\section*{Spinor boosts and the free spin-$\tfrac12$ equation}

\subsection*{1. Premises and conventions}

A free particle of mass $m>0$ has momentum $\mathbf p=p\,\mathbf n$, with $\mathbf n$ a unit vector and $p\ge 0$, and positive energy
\begin{equation}
E=\sqrt{m^2c^4+c^2p^2}.
\label{shell}
\end{equation}
The rapidity $\eta\ge0$ is defined by
\begin{equation}
E=mc^2\cosh\eta,\qquad cp=mc^2\sinh\eta ,
\label{rapidity}
\end{equation}
which satisfies \eqref{shell} because $\cosh^2\eta-\sinh^2\eta=1$. Boosts are active: they set a particle in motion, while the reference frame stays fixed.

The Pauli matrices obey
\begin{equation}
(\boldsymbol\sigma\cdot\mathbf a)(\boldsymbol\sigma\cdot\mathbf b)
=\mathbf a\cdot\mathbf b+i\boldsymbol\sigma\cdot(\mathbf a\times\mathbf b).
\label{pauli}
\end{equation}
The unit matrix is left unwritten next to scalars. Two abbreviations are used:
\begin{equation}
\sigma_n=\boldsymbol\sigma\cdot\mathbf n,\qquad
\Pi=c\,\boldsymbol\sigma\cdot\mathbf p=cp\,\sigma_n .
\end{equation}
By \eqref{pauli}, $\sigma_n^2=1$ and $\Pi^2=c^2p^2$.

The physical premises are these.
\begin{enumerate}
\item The state at each momentum is described by a pair of two-component spinors, $\phi_R$ and $\phi_L$. Under a Lorentz transformation represented by a complex $2\times2$ matrix $A$ with $\det A=1$,
\begin{equation}
\phi_R'=A\,\phi_R,\qquad \phi_L'=(A^\dagger)^{-1}\phi_L .
\label{types}
\end{equation}
Here $\phi_R$ is called undotted and $\phi_L$ dotted.
\item The states at rest form a two-dimensional space $V$, invariant under rotations.
\item Space inversion exchanges $\phi_R$ and $\phi_L$, up to a common phase, and maps $V$ to itself.
\end{enumerate}

\subsection*{2. Momentum as a matrix}

Collect energy and momentum in the Hermitian matrix
\begin{equation}
X=E+\Pi,\qquad \det X=E^2-c^2p^2=m^2c^4 .
\label{X}
\end{equation}
The determinant is the product of the eigenvalues $E\pm cp$. Let $A$ act by
\begin{equation}
X'=AXA^\dagger .
\label{action}
\end{equation}
The matrix $X'$ is Hermitian, so it defines a real energy and a real momentum. Its determinant equals $\det X$, so the map preserves $E^2-c^2p^2$. Since $X$ is positive definite, so is $X'$, and the new energy is positive. Two families of $A$ are needed.

\paragraph{Rotations.} Take $U=\exp(-i\theta\sigma_n/2)$, which is unitary. Then $\operatorname{tr}X'=\operatorname{tr}X$, so $E$ is unchanged. For an infinitesimal angle $\delta\theta$, \eqref{pauli} gives
\begin{equation}
\delta(\boldsymbol\sigma\cdot\mathbf p)
=-\frac{i\,\delta\theta}{2}[\sigma_n,\boldsymbol\sigma\cdot\mathbf p]
=\delta\theta\,\boldsymbol\sigma\cdot(\mathbf n\times\mathbf p),
\end{equation}
where $\mathbf n$ is now the rotation axis. This is a right-handed rotation about $\mathbf n$.

\paragraph{Boosts.} Take
\begin{equation}
A=e^{\eta\sigma_n/2}=\cosh\frac{\eta}{2}+\sigma_n\sinh\frac{\eta}{2}.
\label{expboost}
\end{equation}
The second form follows from $\sigma_n^2=1$ in the exponential series. The determinant is one because $\sigma_n$ is traceless. Let the initial four-momentum have energy $E_q$ and momentum $\mathbf q=q_\parallel\mathbf n+\mathbf q_\perp$. The matrix $\boldsymbol\sigma\cdot\mathbf q_\perp$ anticommutes with $\sigma_n$, hence
\begin{equation}
A(\boldsymbol\sigma\cdot\mathbf q_\perp)A
=(\boldsymbol\sigma\cdot\mathbf q_\perp)A^{-1}A
=\boldsymbol\sigma\cdot\mathbf q_\perp .
\end{equation}
The remaining part commutes with $A$ and is multiplied by $A^2=\cosh\eta+\sigma_n\sinh\eta$. Comparison of coefficients gives
\begin{equation}
\begin{aligned}
E_q'&=E_q\cosh\eta+cq_\parallel\sinh\eta,\\
cq_\parallel'&=cq_\parallel\cosh\eta+E_q\sinh\eta,\qquad
\mathbf q_\perp'=\mathbf q_\perp .
\end{aligned}
\end{equation}
This is the Lorentz boost along $\mathbf n$ with rapidity $\eta$.

\subsection*{3. The standard boost}

Let $B(\mathbf p)$ be the boost \eqref{expboost} that takes a particle from rest to momentum $\mathbf p$. At rest $X=mc^2$. Since $B$ is Hermitian, \eqref{action} requires
\begin{equation}
B^2=\frac{E+\Pi}{mc^2}.
\label{square}
\end{equation}
Thus $B$ is the positive square root of a positive definite matrix, and such a root is unique. To find it, square $E+mc^2+\Pi$:
\begin{equation}
\begin{aligned}
(E+mc^2+\Pi)^2
&=(E+mc^2)^2+c^2p^2+2(E+mc^2)\Pi\\
&=(E+mc^2)\left[(E+mc^2)+(E-mc^2)+2\Pi\right]\\
&=2(E+mc^2)(E+\Pi).
\end{aligned}
\label{sqcalc}
\end{equation}
The second line uses $c^2p^2=(E-mc^2)(E+mc^2)$, which is \eqref{shell}. The eigenvalues of $E+mc^2+\Pi$ are $E+mc^2\pm cp$, both positive. Dividing \eqref{sqcalc} by $2mc^2(E+mc^2)$ and taking the positive root gives
\begin{equation}
B(\mathbf p)=\frac{E+mc^2+c\,\boldsymbol\sigma\cdot\mathbf p}
{\sqrt{2mc^2(E+mc^2)}} .
\label{B}
\end{equation}

The dotted spinor boosts with $(B^\dagger)^{-1}=B^{-1}$. Reversing the sign of $\Pi$ gives this inverse, because
\begin{equation}
\begin{aligned}
(E+mc^2+\Pi)(E+mc^2-\Pi)
&=(E+mc^2)^2-c^2p^2\\
&=2mc^2(E+mc^2).
\end{aligned}
\end{equation}
Therefore
\begin{equation}
B^{-1}(\mathbf p)=\frac{E+mc^2-c\,\boldsymbol\sigma\cdot\mathbf p}
{\sqrt{2mc^2(E+mc^2)}} .
\label{Binv}
\end{equation}

The two spinor types are inequivalent. For a boost combined with a rotation about the same axis, $A=\exp[(\eta-i\theta)\sigma_n/2]$, and the traces are
\begin{equation}
\operatorname{tr}A=2\cosh\frac{\eta-i\theta}{2},\qquad
\operatorname{tr}(A^\dagger)^{-1}=2\cosh\frac{\eta+i\theta}{2}.
\end{equation}
Their imaginary parts are $\mp2\sinh(\eta/2)\sin(\theta/2)$. They differ for $\eta>0$ and $0<\theta<2\pi$, so no change of basis turns one representation into the other.

\subsection*{4. The condition at rest}

For a rotation $(U^\dagger)^{-1}=U$, so both spinors rotate with the same matrix. This fixes how they are related in $V$.

\paragraph{Both spinors occur.} The values of $\phi_L$ found in $V$ form a rotation-invariant subspace of the two-component spinors. Such a subspace is either zero or the whole space, since the three Pauli matrices have no common eigenvector. If it were zero, $V$ would consist of the pairs $(\phi_R,0)$. Inversion would send these to pairs $(0,\phi_L)$ outside $V$, against premise 3. Hence $\phi_L$ takes every value, and since $V$ has dimension two, each $\phi_L$ belongs to one state. There is then a matrix $M$ with
\begin{equation}
\phi_R(0)=M\phi_L(0).
\end{equation}

\paragraph{$M$ is a number.} Rotation invariance of $V$ gives $UM=MU$ for every rotation. Differentiation at $\theta=0$ shows that $M$ commutes with each Pauli matrix. Expand $M=a+\mathbf b\cdot\boldsymbol\sigma$. The commutator with $\boldsymbol\sigma\cdot\mathbf d$ is $2i\boldsymbol\sigma\cdot(\mathbf b\times\mathbf d)$, which vanishes for all $\mathbf d$ if and only if $\mathbf b=0$. So $M=\lambda$.

\paragraph{The number is a sign.} Inversion sends $(\lambda\phi,\phi)$ to a multiple of $(\phi,\lambda\phi)$. This lies in $V$ if $\phi=\lambda(\lambda\phi)$, so $\lambda^2=1$. If $\lambda=-1$, rename $-\phi_L$ as $\phi_L$. This leaves \eqref{types} unchanged and changes the common phase of inversion by a sign. With this choice,
\begin{equation}
\phi_R(0)=\phi_L(0)\equiv\xi .
\label{rest}
\end{equation}

\subsection*{5. The free equation}

Boosting \eqref{rest} to momentum $\mathbf p$ gives
\begin{equation}
\phi_R(\mathbf p)=B\,\xi,\qquad \phi_L(\mathbf p)=B^{-1}\xi .
\label{boosted}
\end{equation}
Eliminate $\xi=B\phi_L(\mathbf p)$ from the first relation, and $\xi=B^{-1}\phi_R(\mathbf p)$ from the second:
\begin{equation}
\phi_R=B^2\phi_L,\qquad \phi_L=B^{-2}\phi_R .
\end{equation}
From \eqref{square}, $B^2=(E+\Pi)/mc^2$. Since $(E+\Pi)(E-\Pi)=m^2c^4$, also $B^{-2}=(E-\Pi)/mc^2$. The result is
\begin{equation}
\boxed{
\begin{aligned}
(E-c\,\boldsymbol\sigma\cdot\mathbf p)\,\phi_R&=mc^2\phi_L,\\
(E+c\,\boldsymbol\sigma\cdot\mathbf p)\,\phi_L&=mc^2\phi_R .
\end{aligned}}
\label{dirac}
\end{equation}

Conversely, let a pair satisfy \eqref{dirac} and define $\xi=B\phi_L$. Then $\phi_L=B^{-1}\xi$ and $\phi_R=B^2\phi_L=B\xi$. Every positive-energy solution is thus a boosted rest state, and each momentum carries two independent ones.

\paragraph{Covariance.} Define $\widetilde X=E-\Pi=m^2c^4X^{-1}$. Under \eqref{action},
\begin{equation}
\widetilde X'=m^2c^4(AXA^\dagger)^{-1}
=(A^\dagger)^{-1}\widetilde XA^{-1}.
\label{tilde}
\end{equation}
With \eqref{types} the first line of \eqref{dirac} transforms as
\begin{equation}
\widetilde X'\phi_R'=(A^\dagger)^{-1}\widetilde X\phi_R
=mc^2(A^\dagger)^{-1}\phi_L=mc^2\phi_L' .
\end{equation}
The second line follows in the same way from $X'\phi_L'=AX\phi_L$. The equations keep their form under every $A$ of unit determinant.

\paragraph{Space and time.} Attach the plane wave $\exp[i(\mathbf p\cdot\mathbf x-Et)/\hbar]$ to each solution. On it $i\hbar\partial_t$ gives $E$ and $-i\hbar\nabla$ gives $\mathbf p$. By linearity, superpositions obey
\begin{equation}
\begin{aligned}
i\hbar(\partial_t+c\,\boldsymbol\sigma\cdot\nabla)\phi_R&=mc^2\phi_L,\\
i\hbar(\partial_t-c\,\boldsymbol\sigma\cdot\nabla)\phi_L&=mc^2\phi_R .
\end{aligned}
\label{wave}
\end{equation}
Applying the second operator to the first line gives the Klein--Gordon equation for $\phi_R$,
\begin{equation}
-\hbar^2(\partial_t^2-c^2\nabla^2)\phi_R=m^2c^4\phi_R ,
\end{equation}
and the opposite order gives it for $\phi_L$.

In Hamiltonian form, at fixed momentum,
\begin{equation}
H\begin{pmatrix}\phi_R\\ \phi_L\end{pmatrix}
=E\begin{pmatrix}\phi_R\\ \phi_L\end{pmatrix},\qquad
H=\begin{pmatrix}\Pi&mc^2\\ mc^2&-\Pi\end{pmatrix}.
\label{H}
\end{equation}
The off-diagonal blocks of $H^2$ cancel, so $H^2=c^2p^2+m^2c^4$. As $H$ is traceless, its eigenvalues are $+E$ and $-E$, each twice. At $\mathbf p=0$ the upper pair has $\phi_R=\phi_L$ and the lower pair has $\phi_R=-\phi_L$. Condition \eqref{rest} selects the branch $+E$.

\subsection*{6. Large and small components}

Define
\begin{equation}
\varphi=\frac{\phi_R+\phi_L}{\sqrt2},\qquad
\chi=\frac{\phi_R-\phi_L}{\sqrt2}.
\end{equation}
The sum and the difference of the two lines of \eqref{dirac} are
\begin{equation}
(E-mc^2)\varphi=\Pi\chi,\qquad (E+mc^2)\chi=\Pi\varphi .
\end{equation}
The second relation gives
\begin{equation}
\chi=\frac{c\,\boldsymbol\sigma\cdot\mathbf p}{E+mc^2}\,\varphi .
\label{small}
\end{equation}
Because $\sigma_n$ is unitary, the ratio of norms is the same for every spin direction:
\begin{equation}
r\equiv\frac{\lVert\chi\rVert}{\lVert\varphi\rVert}
=\frac{cp}{E+mc^2}
=\frac{\sinh\eta}{\cosh\eta+1}
=\tanh\frac{\eta}{2}.
\label{ratio}
\end{equation}
The last step uses $\sinh\eta=2\sinh(\eta/2)\cosh(\eta/2)$ and $\cosh\eta+1=2\cosh^2(\eta/2)$.

In terms of the kinetic energy $K=E-mc^2$, \eqref{shell} reads $c^2p^2=K(K+2mc^2)$. Hence
\begin{equation}
r=\sqrt{\frac{K}{K+2mc^2}} .
\label{rK}
\end{equation}
The share of the small component in the density $\varphi^\dagger\varphi+\chi^\dagger\chi$ is
\begin{equation}
w=\frac{r^2}{1+r^2}=\frac{K}{2(K+mc^2)}=\frac{K}{2E}.
\label{share}
\end{equation}

For helicity states, $\sigma_n\xi=s\xi$ with $s=\pm1$. Then \eqref{boosted} and \eqref{expboost} give $\phi_R=e^{s\eta/2}\xi$ and $\phi_L=e^{-s\eta/2}\xi$, so
\begin{equation}
\frac{\phi_R^\dagger\phi_R}{\phi_L^\dagger\phi_L}=e^{2s\eta}.
\label{chiral}
\end{equation}
At rest the two densities are equal. Motion with positive helicity favours $\phi_R$, and motion with negative helicity favours $\phi_L$.

\subsection*{7. Illustration: a photoelectron from copper}

An electron leaves a copper (100) face with kinetic energy $K=$ 10 eV, measured just outside the surface, and moves on in field-free vacuum. The free equation applies to this outgoing electron.

The compiled work function of the (100) face is 4.73 eV (Abhirup Patra 2017). If the electron starts at the Fermi level and absorbs one photon without further energy exchange, energy conservation sets the photon energy to $K$ plus the work function, which is 14.73 eV.

The electron rest energy is 510999 eV. From $c^2p^2=K(K+2mc^2)$ and \eqref{rapidity},
\begin{itemize}
\item $cp$ is 3197 eV;
\item the rapidity $\eta$ is 0.006256.
\end{itemize}
Equation \eqref{ratio} then gives the ratio of small to large component,
\begin{itemize}
\item $r=cp/(E+mc^2)=\tanh(\eta/2)$ is 0.003128.
\end{itemize}
By \eqref{share}, the small component carries a share $w$ of 9.78 × 10⁻⁶ of the density. For positive helicity, \eqref{chiral} gives a density ratio of $\phi_R$ to $\phi_L$ of 1.0126.

The ratio $r$ of small to large component is plotted against the kinetic energy $K$ of a free electron, with the rest energy fixed at 511 keV, together with the form $\sqrt{K/(2mc^2)}$ that \eqref{rK} takes for $K\ll mc^2$. The two curves coincide at low energy and separate as $K$ approaches $mc^2$. Beyond that the full ratio levels off towards 1, while the square root continues to rise.

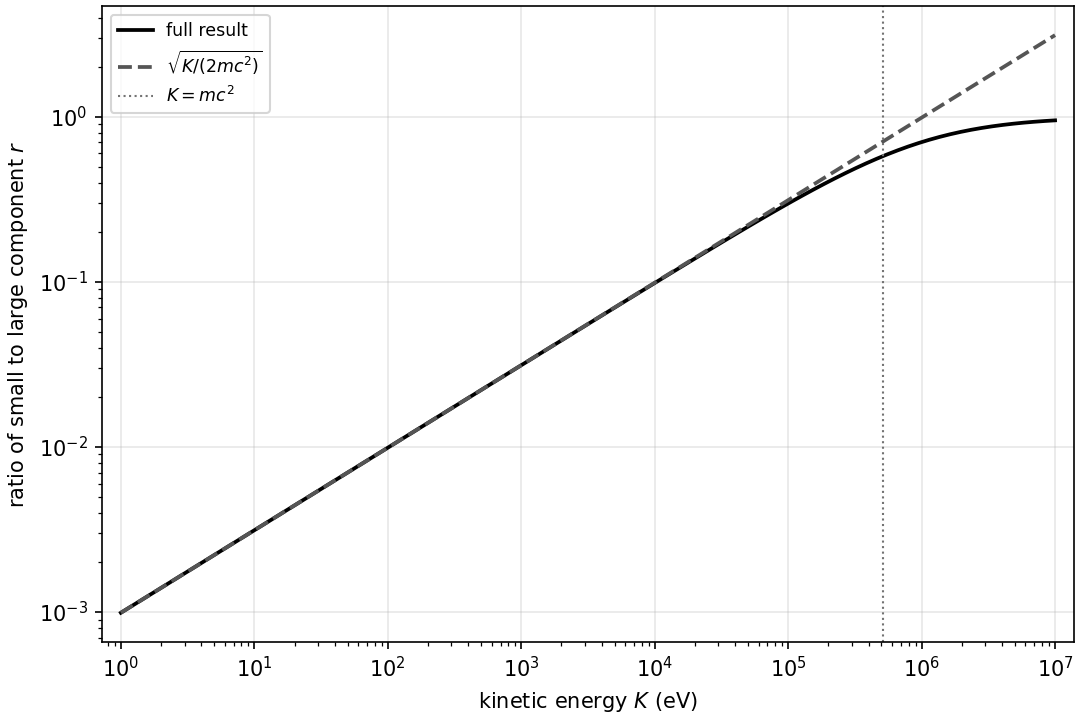

